Drain current and saturation point for the hyperbolic velocity-field law

Lecturer: We treat an n-channel MOSFET with its source at x = 0 and its drain at x = L. The channel potential V(x) rises from 0 at the source to Vd at the drain. E = dV/dx is the magnitude of the lateral field, v is the electron speed towards the drain, and Id counts positive into the drain terminal.

Student: And the physics?

Lecturer: Five premises.
(a) The gradual-channel charge per area is Q(V) = Cox (Vgt − mV). Here Vgt > 0 is the gate voltage minus the threshold voltage, and m > 0 is a constant body factor.
(b) Current flows by drift alone.
(c) The speed follows v = μE/(1 + E/Ec), with Ec = vsat/μ and constant μ and vsat.
(d) Id is the same at every x.
(e) Source and drain have no series resistance.

Student: So the speed saturates at E = Ec?

Lecturer: Put E = Ec into (c): v = μEc/2 = vsat/2. The speed approaches vsat as E grows without bound.

PROBLEM 1. Find Id as a function of Vd.

Student: I would take the average field Vd/L and put it into the mobility. But the field varies along the channel, so that must be an approximation.

Lecturer: Integrate before you judge.

Solution.

Student: With channel width W, the current at any x is charge times speed times width:

Id = W Cox (Vgt − mV) μE/(1 + E/Ec).

I multiply by the denominator and write E = dV/dx:

Id + (Id/Ec) dV/dx = μ W Cox (Vgt − mV) dV/dx.

Lecturer: Now integrate from x = 0 to x = L.

Student: Id is constant, so the left side gives Id L + Id Vd/Ec. The right side becomes an integral over V from 0 to Vd:

Id (L + Vd/Ec) = μ W Cox (Vgt Vd − m Vd²/2).

Dividing by L + Vd/Ec,

Id = μ Cox (W/L) (Vgt Vd − m Vd²/2) / (1 + Vd/(Ec L)).

The average field turned up after all.

Lecturer: Because the extra term is linear in dV/dx. Its integral is Vd/Ec whatever the shape of V(x), so within our premises the denominator needs no averaging assumption.

PROBLEM 2. Find the drain voltage Vdsat at which Id has its maximum.

Student: Isn't that pinch-off, Vd = Vgt/m, where the charge at the drain vanishes?

Lecturer: Differentiate and see.

Solution.

Student: By the quotient rule, the sign of dId/dVd is the sign of

(Vgt − mVd)(1 + Vd/(Ec L)) − (Vgt Vd − m Vd²/2)/(Ec L).

The terms in Vgt Vd cancel, and the squares combine:

P(Vd) = Vgt − mVd − m Vd²/(2 Ec L).

Lecturer: Before you solve P = 0, how do you know it marks a maximum?

Student: P equals Vgt > 0 at Vd = 0 and falls steadily for Vd > 0. It therefore crosses zero once, from plus to minus. The current rises up to that point and falls after it.

Lecturer: Good. The root?

Student: Multiplying P = 0 by 2 Ec L/m gives

Vd² + 2 Ec L Vd − 2 Ec L Vgt/m = 0.

The positive root is

Vdsat = Ec L (s − 1), with s = √(1 + 2Vgt/(m Ec L)).

Lecturer: Remove the prefactor Ec L.

Student: From the definition, s² − 1 = 2Vgt/(m Ec L), so Ec L = 2Vgt/(m (s − 1)(s + 1)). Then

Vdsat = (2Vgt/m)/(1 + s).

Since s > 1, this lies below Vgt/m. So it is not pinch-off: mobile charge remains at the drain.

PROBLEM 3. Find the current at Vdsat, and decide what the formula means for larger Vd.

Student: I object to the second part already. Past the maximum, the formula says that more drain voltage gives less current.

Lecturer: Then ask whether the formula still has a channel behind it. Write the slope in terms of Id itself.

Solution.

Student: I differentiate Id (1 + Vd/(Ec L)) = μ Cox (W/L)(Vgt Vd − m Vd²/2):

(dId/dVd)(1 + Vd/(Ec L)) + Id/(Ec L) = μ Cox (W/L)(Vgt − mVd).

Multiplying by Ec L and using μEc = vsat,

dId/dVd = [W Cox vsat (Vgt − mVd) − Id] / (Ec L + Vd).

Lecturer: Read the bracket.

Student: Its first term is the current that the charge at the drain would carry at speed vsat. At the maximum the bracket vanishes, so

Idsat = W Cox vsat (Vgt − m Vdsat).

With m Vdsat = 2Vgt/(1 + s), the remaining factor is Vgt [1 − 2/(1 + s)] = Vgt (s − 1)/(s + 1). Hence

Idsat = W Cox vsat Vgt (s − 1)/(s + 1).

Lecturer: And beyond the maximum?

Student: For Vd between Vdsat and Vgt/m the slope is negative, so the bracket is negative. The charge at the drain would have to move faster than vsat to carry Id, and law (c) forbids that. From Vgt/m on, Q at the drain is zero or negative, so there are no electrons to carry anything.

Lecturer: So the falling branch contradicts the premises it came from. We add a sixth premise: for Vd > Vdsat the current stays at Idsat.

Student: That is a decision, not a derivation.

Lecturer: Agreed. The derivation shows that the old formula must stop at Vdsat; the constant continuation is a model choice.

PROBLEM 4. Find V(x) at Vd = Vdsat, and use it to explain the factor (s − 1)/(s + 1).

Student: Why bother? We have the current.

Lecturer: Because the current must also come out right at the source, and we have not looked there.

Solution.

Student: I return to the local equation of Problem 1 and set Id = Idsat. Problem 3 gives Idsat/Ec = μ W Cox (Vgt − m Vdsat). Moving that term to the right,

Idsat = μ W Cox m (Vdsat − V) dV/dx.

Integrating from the source to x,

Idsat x = μ W Cox m (Vdsat V − V²/2).

At x = L, where V = Vdsat, this becomes

Idsat = μ Cox (W/L) m Vdsat²/2.

Lecturer: Keep that form; we shall need it. Now divide the two lines.

Student: x/L = 1 − (1 − V/Vdsat)². Taking the root with V ≤ Vdsat,

V(x) = Vdsat [1 − √(1 − x/L)],
E(x) = Vdsat / [2L √(1 − x/L)].

The field diverges at the drain!

Lecturer: It has to. The drain charge moves at vsat there, and law (c) reaches vsat in the limit of unbounded field. What happens at the source?

Student: E(0) = Vdsat/(2L) = Ec (s − 1)/2. Law (c) then gives

v(0) = vsat [(s − 1)/2] / [1 + (s − 1)/2] = vsat (s − 1)/(s + 1).

The source charge is Cox Vgt, so W Cox Vgt v(0) is Idsat again. The factor is the electron speed at the source, in units of vsat.

PROBLEM 5. Compare Idsat with the constant-mobility result, and find the limit of a very short channel.

Solution.

Lecturer: Constant mobility means Ec → ∞ at fixed μ. Start there.

Student: Then s → 1 and Vdsat → Vgt/m. The form we kept from Problem 4 gives

I0 = μ Cox (W/L) Vgt²/(2m).

The same form at finite Ec differs through Vdsat² alone, so

Idsat/I0 = (m Vdsat/Vgt)² = 4/(1 + s)².

Lecturer: So the current falls by the square of the factor by which the saturation voltage falls. Now let L → 0 with everything else fixed.

Student: s → ∞ and (s − 1)/(s + 1) → 1, so Idsat → W Cox vsat Vgt. Then mobility and length drop out, and the current is linear in Vgt instead of quadratic.

PROBLEM 6. A lateral 4H-SiC nMOSFET has channel mobility μ = 30 cm²/(V s) and L = 0.5 µm. Its gate oxide is 50 nm thick, and Vgt = 12 V. Find Vdsat and Idsat/W, and the current per width at Vd = 4 V and at Vd = 15 V.

Student: Three quantities are missing.

Lecturer: Take them as assumed model parameters: vsat = 2 × 10⁷ cm/s, m = 1.2, and relative oxide permittivity 3.9. The currents we find belong to this model device.

Student: With so small a mobility, Ec must be large. I would drop velocity saturation altogether.

Lecturer: Calculate first, then drop it if you still want to.

Solution.

Student: The critical field is Ec = vsat/μ = 6.67 × 10⁵ V/cm, so Ec L = 33.3 V. That exceeds Vgt/m = 10.0 V, as I expected. Next,

s = √(1 + 2Vgt/(m Ec L)) = 1.265.

The saturation voltage is

Vdsat = (2Vgt/m)/(1 + s) = 8.83 V.

For the oxide, permittivity divided by thickness gives Cox = 6.91 × 10⁻⁴ C/(V m²). Then

Idsat/W = Cox vsat Vgt (s − 1)/(s + 1) = 194 mA/mm.

Lecturer: And constant mobility?

Student: I0/W = 249 mA/mm. So Idsat is 22.0 percent below it. I withdraw the proposal.

Lecturer: How fast do the electrons leave the source?

Student: At saturation E(0) = Vdsat/(2L) = 8.83 × 10⁴ V/cm, and v(0)/vsat = (s − 1)/(s + 1) = 0.117. They start well short of vsat, and the current is still reduced.

Lecturer: Since v = μE/(1 + E/Ec), any nonzero field lowers v/E below μ. Now the two drain voltages.

Student: Vd = 4 V lies below Vdsat, so the formula of Problem 1 applies: Id/W = 142 mA/mm. Vd = 15 V lies above it, so the sixth premise holds the current at 194 mA/mm. Using the old formula there would have given 129 mA/mm, on the forbidden branch.

Compared with constant mobility, law (c) gives a smaller current at every Vd above zero, and the current levels off at a lower drain voltage. The plot shows Id/W against Vd for this device, with Vgt = 12 V, L = 0.5 µm, μ = 30 cm²/(V s) and, for law (c), vsat = 2 × 10⁷ cm/s; the constant-mobility current is held at I0 from Vgt/m on. Beyond Vdsat the formula of Problem 1 falls away from the constant current of the sixth premise.

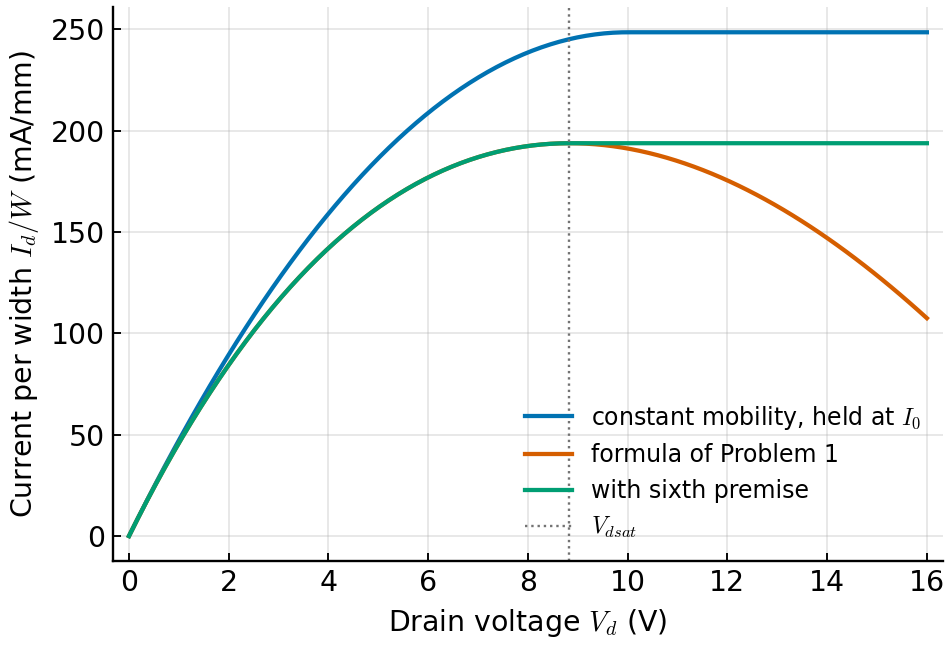

Lecturer: One more objection, surely?

Student: Yes. You assumed vsat. What if it were half as large?

Lecturer: Halve it and keep the rest.

Student: Ec halves too, so s rises to 1.483. Then Vdsat = 8.05 V and Idsat/W = 161 mA/mm. Half the saturation speed costs 16.8 percent of the current, not half of it.

Lecturer: Why not half?

Student: Because Idsat contains vsat twice: as the prefactor, and inside s. The lower vsat makes s larger, which raises (s − 1)/(s + 1), so the electrons at the source move at a larger fraction of a smaller vsat.